\section{One fluctuating site in a one-channel wire}

A wire with one open channel, one impurity site and one relaxing magnetic mode on that site is enough to produce the Kaiser--Doniach resistivity of localised spin fluctuations. Two electron branches, right movers and left movers, carry the current. The site turns electrons from one branch into the other and exchanges energy with its mode. To second order in the coupling, the added resistance follows in closed form. The same function of temperature is then found for a model bulk metal with dilute impurity sites, of the kind pictured by Co atoms in Rh.

\subsection{The model}

Both branches have speed $v$, two spin directions and a constant density of states. Without the site every electron is transmitted, and the conductance is $G_0=2e^2/h$, with $e>0$. The site at $x=0$ carries a dimensionless moment coordinate $m$ with zero mean, coupled to the electrons by
\begin{equation}
H'=g\,m\,\sigma_z\,\delta(x),\qquad \lambda=\frac{g}{\hbar v}.
\label{eq:coupling}
\end{equation}
Here $g$ is an energy times a length, and $\lambda$ is a pure number.

A field $h_m$ enters the energy of the mode as $-m h_m$. The mode relaxes at the rate $k_BT_s/\hbar$:
\begin{equation}
\frac{dm}{dt}=-\frac{k_BT_s}{\hbar}\,\bigl(m-\chi_0 h_m\bigr).
\end{equation}
This is the premise for its linear response. For $h_m\propto e^{-i\omega t}$ it gives a single pole,
\begin{equation}
\chi(\omega)=\frac{\chi_0}{1-i\hbar\omega/k_BT_s},\qquad
\operatorname{Im}\chi=\chi_0\,\frac{E\,k_BT_s}{E^2+(k_BT_s)^2},\quad E=\hbar\omega .
\label{eq:chi}
\end{equation}
The parameters $\chi_0$ and $T_s$ do not depend on temperature. The mode is in equilibrium at the temperature $T$ of the leads. Two pure numbers set the scales:
\begin{equation}
X=\chi_0k_BT_s,\qquad t=\frac{T}{T_s}.
\end{equation}

\subsection{From backscattering to resistance}

The fluctuation spectrum of the mode is
\begin{equation}
S(\omega)=\int_{-\infty}^{\infty}dt'\,e^{i\omega t'}\langle m(t')m(0)\rangle
=\frac{2\hbar\operatorname{Im}\chi(\omega)}{1-e^{-\hbar\omega/k_BT}},
\label{eq:fdt}
\end{equation}
by the fluctuation--dissipation theorem. Positive $\omega$ means that the mode absorbs energy.

Let the right movers arrive with chemical potential $\mu_R$ and the left movers with $\mu_L$, where $\mu_R-\mu_L=eV$. For plane waves on a length $L$, the coupling has the matrix element $\pm g m/L$, and each branch has the density of states $L/(2\pi\hbar v)$ per spin. The golden rule, summed over both spins, gives the rate from right to left:
\begin{equation}
\Gamma_{RL}=\frac{\lambda^2}{2\pi^2\hbar^2}\int dE\,S(E/\hbar)
\int d\varepsilon\,f(\varepsilon-\mu_R)\bigl[1-f(\varepsilon-E-\mu_L)\bigr],
\label{eq:rate}
\end{equation}
where $f$ is the Fermi function. The length $L$ has cancelled.

The inner integral follows from the identity
\begin{equation}
f(x)\,[1-f(x-E)]=\frac{f(x-E)-f(x)}{e^{E/k_BT}-1}.
\end{equation}
The difference of two shifted Fermi functions integrates to the shift, so
\begin{equation}
\int dx\,f(x)[1-f(x-E)]=b(E)\equiv\frac{E}{e^{E/k_BT}-1}.
\label{eq:b}
\end{equation}
In \eqref{eq:rate} the argument is $E-eV$. The reverse rate $\Gamma_{LR}$ has $E+eV$ instead. To first order in $V$,
\begin{equation}
\Gamma_{RL}-\Gamma_{LR}=\frac{\lambda^2eV}{\pi^2\hbar^2}
\int_{-\infty}^{\infty}dE\,S(E/\hbar)\,[-b'(E)].
\label{eq:net}
\end{equation}

Now combine the contributions of $E$ and $-E$. With $y=E/k_BT$ and $n=1/(e^y-1)$, the factor multiplying $2\hbar\operatorname{Im}\chi$ at positive $E$ is
\begin{equation}
(1+n)\,[-n+y\,n(n+1)].
\end{equation}
Since $\operatorname{Im}\chi$ is odd, the contribution at $-E$ adds
\begin{equation}
n\,[(1+n)-y\,n(n+1)].
\end{equation}
Their sum is $y\,n(n+1)=y/[4\sinh^2(y/2)]$.

Each net event removes one charge $e$ from the transmitted current. The conductance therefore falls by
\begin{equation}
\frac{\delta G}{G_0}=\frac{2\lambda^2}{\pi}\int_0^\infty dE\;
\operatorname{Im}\chi(E/\hbar)\,\frac{E/k_BT}{4\sinh^2(E/2k_BT)} .
\label{eq:general}
\end{equation}
This formula holds for any spectrum of the site for which the integral converges. To the same order in $\lambda^2$, the resistance is $1/(G_0-\delta G)=1/G_0+\delta R$ with $\delta R=\delta G/G_0^2$. Inserting the single pole \eqref{eq:chi} gives
\begin{equation}
\delta R=R_s\,J(t),\qquad R_s=\frac{2\lambda^2X}{\pi G_0},
\end{equation}
\begin{equation}
J(t)=\int_0^\infty dy\,\frac{t^2y^2}{1+t^2y^2}\,\frac{1}{4\sinh^2(y/2)} .
\label{eq:J}
\end{equation}

\subsection{The integral in closed form}

Put $a=1/t$ and use $1/[4\sinh^2(y/2)]=-dn/dy$. The boundary terms of an integration by parts vanish, and
\begin{equation}
J=\int_0^\infty dy\,\frac{2a^2y}{(y^2+a^2)^2}\,\frac{1}{e^y-1}
=-a\frac{d}{da}\int_0^\infty dy\,\frac{y}{(y^2+a^2)(e^y-1)} .
\end{equation}
With $y=2\pi u$ and $a=2\pi z$, the last integral is the one in the derivative of Binet's second formula for $\ln\Gamma(z)$ with respect to $z$. In terms of the digamma function $\psi$ this derivative reads, for $z>0$,
\begin{equation}
\int_0^\infty\frac{u\,du}{(u^2+z^2)(e^{2\pi u}-1)}
=\frac12\left[\ln z-\frac1{2z}-\psi(z)\right].
\label{eq:binet}
\end{equation}
Applying $-z\,d/dz$ yields
\begin{equation}
J=-\frac12-\frac1{4z}+\frac z2\,\psi'(z),\qquad z=\frac1{2\pi t}.
\label{eq:Jz}
\end{equation}
The recurrence $\psi'(z)=\psi'(1+z)+1/z^2$ changes this into the Kaiser--Doniach form:
\begin{equation}
\boxed{\;\frac{\delta R}{R_s}=J(t)=\frac{\pi t}{2}-\frac12
+\frac{1}{4\pi t}\,\psi'\!\left(1+\frac1{2\pi t}\right)\;}
\label{eq:KD}
\end{equation}

At some temperatures the trigamma function reduces to elementary numbers. From $\psi'(1/2)=\pi^2/2$ and $\psi'(1)=\pi^2/6$,
\begin{equation}
J\!\left(\frac1\pi\right)=\frac{\pi^2}{8}-1,\qquad
J\!\left(\frac1{2\pi}\right)=\frac{\pi^2}{12}-\frac34 .
\label{eq:special}
\end{equation}

\subsection{Cold and hot limits}

At low temperature $z$ is large. The expansion
\begin{equation}
\psi'(z)=\frac1z+\frac1{2z^2}+\frac1{6z^3}-\frac1{30z^5}+\dots
\end{equation}
cancels the constant and the linear term in \eqref{eq:Jz}, leaving
\begin{equation}
J=\frac{\pi^2t^2}{3}-\frac{4\pi^4t^4}{15}+\dots\qquad(t\to0).
\label{eq:cold}
\end{equation}
At high temperature the argument of $\psi'$ in \eqref{eq:KD} tends to one, so
\begin{equation}
J=\frac{\pi t}{2}-\frac12+\frac{\pi}{24t}+\dots\qquad(t\to\infty).
\label{eq:hot}
\end{equation}

The integral also gives bounds for every $t>0$. Replacing $1+t^2y^2$ by 1 raises the integrand, so $J<\pi^2t^2/3$. Since $y^2<4\sinh^2(y/2)$, one also has $J<\pi t/2$. Finally, $\psi'$ is positive in \eqref{eq:KD}, so $J>\pi t/2-1/2$. The first factor in \eqref{eq:J} grows with $t$ at every $y>0$, and so $J$ increases with temperature.

The closed form leaves the cold parabola as $t$ grows and approaches the hot straight line from above. The curves show $J(t)$ from \eqref{eq:KD} with the limiting laws $\pi^2t^2/3$ and $\pi t/2-1/2$; on these reduced axes no other parameter has to be fixed. Between the two limits $J$ lies visibly below the parabola and above the line.

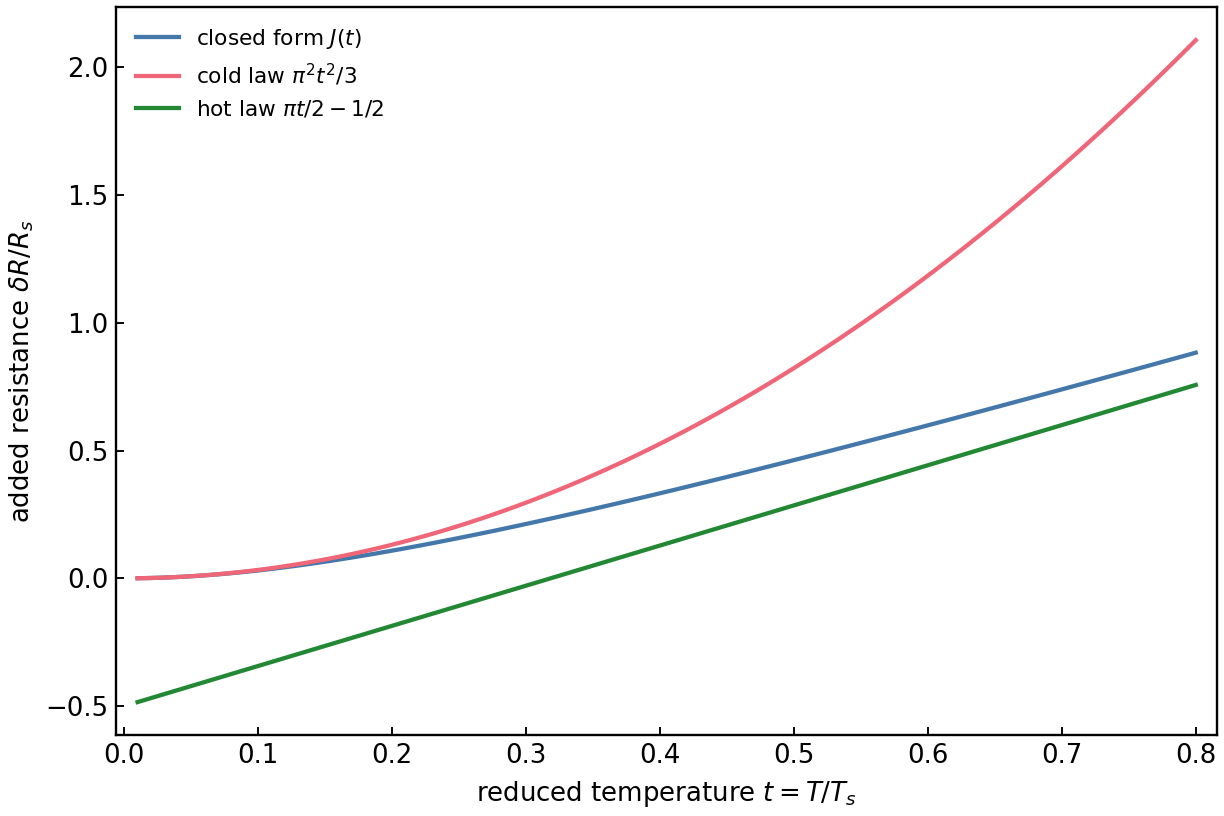

The leading hot term has a direct check. A static barrier $g m\,\delta(x)$ reflects an electron with probability $\lambda^2m^2/(1+\lambda^2m^2)$, when $v$ is the speed at the energy of the electron. To lowest order this is $\lambda^2m^2$. A classical coordinate with susceptibility $\chi_0$ has $\langle m^2\rangle=\chi_0k_BT$, and the average reflection is $\lambda^2Xt$. The term $\pi t/2$ gives
\begin{equation}
\frac{\delta G}{G_0}\to\frac{2\lambda^2X}{\pi}\,\frac{\pi t}{2}=\lambda^2Xt ,
\end{equation}
the same value. The constant $-1/2$ is the next term of the quantum calculation.

\subsection{Numbers for the wire}

Take the assumed values $T_s=$ 100 K, $\lambda=$ 0.1 and $X=$ 0.5. The resistance scale is then $R_s=$ 41.1 $\Omega$. The table compares the closed form with its two limiting laws.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$T$ (K) & $J(t)$ & $\pi^2t^2/3$ & $\pi t/2-1/2$ & $\delta R$ ($\Omega$)\\
\hline
10 & 0.0308 & 0.0329 & −0.343 & 1.27\\
50 & 0.462 & 0.822 & 0.285 & 19.0\\
100 & 1.18 & 3.29 & 1.07 & 48.3\\
300 & 4.25 & 29.6 & 4.21 & 175\\
\hline
\end{tabular}
\end{center}

At 10 K the quadratic law lies 6.8 percent above the closed form. At 300 K the linear law lies 0.95 percent below it. The relative loss of conductance at 300 K is $\delta G/G_0=$ 0.0135; this is the small quantity in which the resistance was expanded.

The hot asymptote crosses zero at $t=1/\pi$. In the model this is the temperature 31.8 K. By \eqref{eq:special}, the added resistance there is $R_s(\pi^2/8-1)=$ 9.60 $\Omega$.

The two limiting laws together determine $T_s$ without knowledge of the amplitude $R_s$. Write $\delta R\to A_2T^2$ in the cold limit and $d(\delta R)/dT\to A_1$ in the hot limit. Then
\begin{equation}
A_2=\frac{\pi^2R_s}{3T_s^2},\qquad A_1=\frac{\pi R_s}{2T_s},\qquad
T_s=\frac{2\pi}{3}\,\frac{A_1}{A_2}.
\end{equation}
For the wire, $A_2=$ 0.0135 $\Omega\,\mathrm{K}^{-2}$ and $A_1=$ 0.645 $\Omega\,\mathrm{K}^{-1}$. Their ratio returns the assumed 100 K.

\subsection{What relaxation contributes}

For comparison, replace the relaxing mode by an undamped oscillator of energy $E_0$ with the same static susceptibility. At positive $E$ its spectrum is
\begin{equation}
\operatorname{Im}\chi=\frac{\pi}{2}\,\chi_0E_0\,\delta(E-E_0),
\end{equation}
and \eqref{eq:general} gives, with $y_0=E_0/k_BT$,
\begin{equation}
\frac{\delta G_{\rm osc}}{G_0}=\lambda^2\chi_0E_0\,\frac{y_0}{4\sinh^2(y_0/2)} .
\label{eq:osc}
\end{equation}
At high temperature this tends to $\lambda^2\chi_0k_BT$, the same leading term as for the relaxing mode. At low temperature it falls as $y_0e^{-y_0}$, because an electron needs a quantum $E_0$ to scatter.

With the assumed choice $E_0=k_BT_s$, the ratio of the oscillator result to the relaxing-mode result is 0.0232 at 10 K and 1.10 at 300 K. The $T^2$ law thus comes from the part of $\operatorname{Im}\chi$ that is linear in energy near $E=0$, which the oscillator lacks.

Equation \eqref{eq:general} is linear in the spectrum. If a site has several independent relaxing parts with parameters $X_j$ and $T_j$, coupled through their sum, then
\begin{equation}
\delta R=\frac{2\lambda^2}{\pi G_0}\sum_jX_j\,J(T/T_j).
\end{equation}
One relaxing part gives the Kaiser--Doniach function; a spread of $T_j$ gives a weighted sum of such functions.

\subsection{Comparison with a bulk metal}

Consider now a free-electron metal with $n$ electrons per volume, Fermi wave number $k_F$ and density of states $N_F$ per spin and volume. It contains $n_i$ independent sites per volume. Each site couples through $g_b\,\mathbf m\cdot\boldsymbol\sigma\,\delta(\mathbf r)$, and each of the three components of $\mathbf m$ has the spectrum \eqref{eq:chi}. The spectrum of a site is then independent of the transferred wave vector. The components are uncorrelated, and $\sigma_x^2+\sigma_y^2+\sigma_z^2=3$ gives a factor of three in the scattering rate.

The general result is taken with a rigidly shifted distribution $f(\varepsilon_{\mathbf k}-\hbar k_xu)$, where $u$ is the drift speed and energies count from the Fermi level. For a transition $\mathbf k\to\mathbf k'$ the shift $\hbar(k_x-k_x')u$ plays the role of $eV$. With both wave vectors on the Fermi sphere and a constant density of states, the momentum lost per time and volume is
\begin{equation}
F=\frac{6n_i(g_bN_F)^2}{\hbar^2}\,\hbar^2u\,
\bigl\langle(k_x-k_x')^2\bigr\rangle
\int_{-\infty}^{\infty}dE\,S(E/\hbar)[-b'(E)] .
\end{equation}
The factor six contains the two initial spin directions and the three components of $\mathbf m$. The average over independent directions is $2k_F^2/3$. The energy integral is the one already found in \eqref{eq:net}, equal to $2\hbar XJ(t)$.

In the steady state the electric force density balances $F$. In magnitudes, $ne\mathcal E=F$ and $j=neu$, so that $\rho=\mathcal E/j=F/(n^2e^2u)$ and
\begin{equation}
\rho=\rho_sJ(t),\qquad
\rho_s=\frac{8\hbar\,(g_bN_F)^2k_F^2X\,n_i}{n^2e^2}.
\label{eq:bulk}
\end{equation}
The temperature function is \eqref{eq:KD} again. Dimension, number of spin components and site density enter through $\rho_s$ alone.

The hot limit again checks the prefactor. The Born scattering rate from classical moments is
\begin{equation}
\frac1\tau=\frac{2\pi}{\hbar}\,3n_ig_b^2N_F\,\chi_0k_BT .
\end{equation}
With $N_F=m_ek_F/(2\pi^2\hbar^2)$ and $n=k_F^3/(3\pi^2)$, the Drude expression $m_e/(ne^2\tau)$ equals $\rho_s\pi t/2$.

For numbers, keep $T_s$ and $X$ from the wire and assume $k_F=$ 12 nm$^{-1}$, $n_i=$ 0.1 nm$^{-3}$ and $g_bN_F=$ 0.1. Then $\rho_s=$ 6.95 × 10⁻¹⁰ $\Omega\,$m. The added resistivity is 2.14 × 10⁻¹¹ $\Omega\,$m at 10 K and 2.95 × 10⁻⁹ $\Omega\,$m at 300 K. The ratio of these two values is 138, the same as for the wire.

In the wire, the leads fix the distributions of the arriving electrons, and the result follows to order $\lambda^2$. In the bulk metal, the rigid shift of the Fermi sphere is an added premise. Given that premise, the one-site wire and the dilute alloy share the full function $J(t)$, from the quadratic rise to the shifted straight line.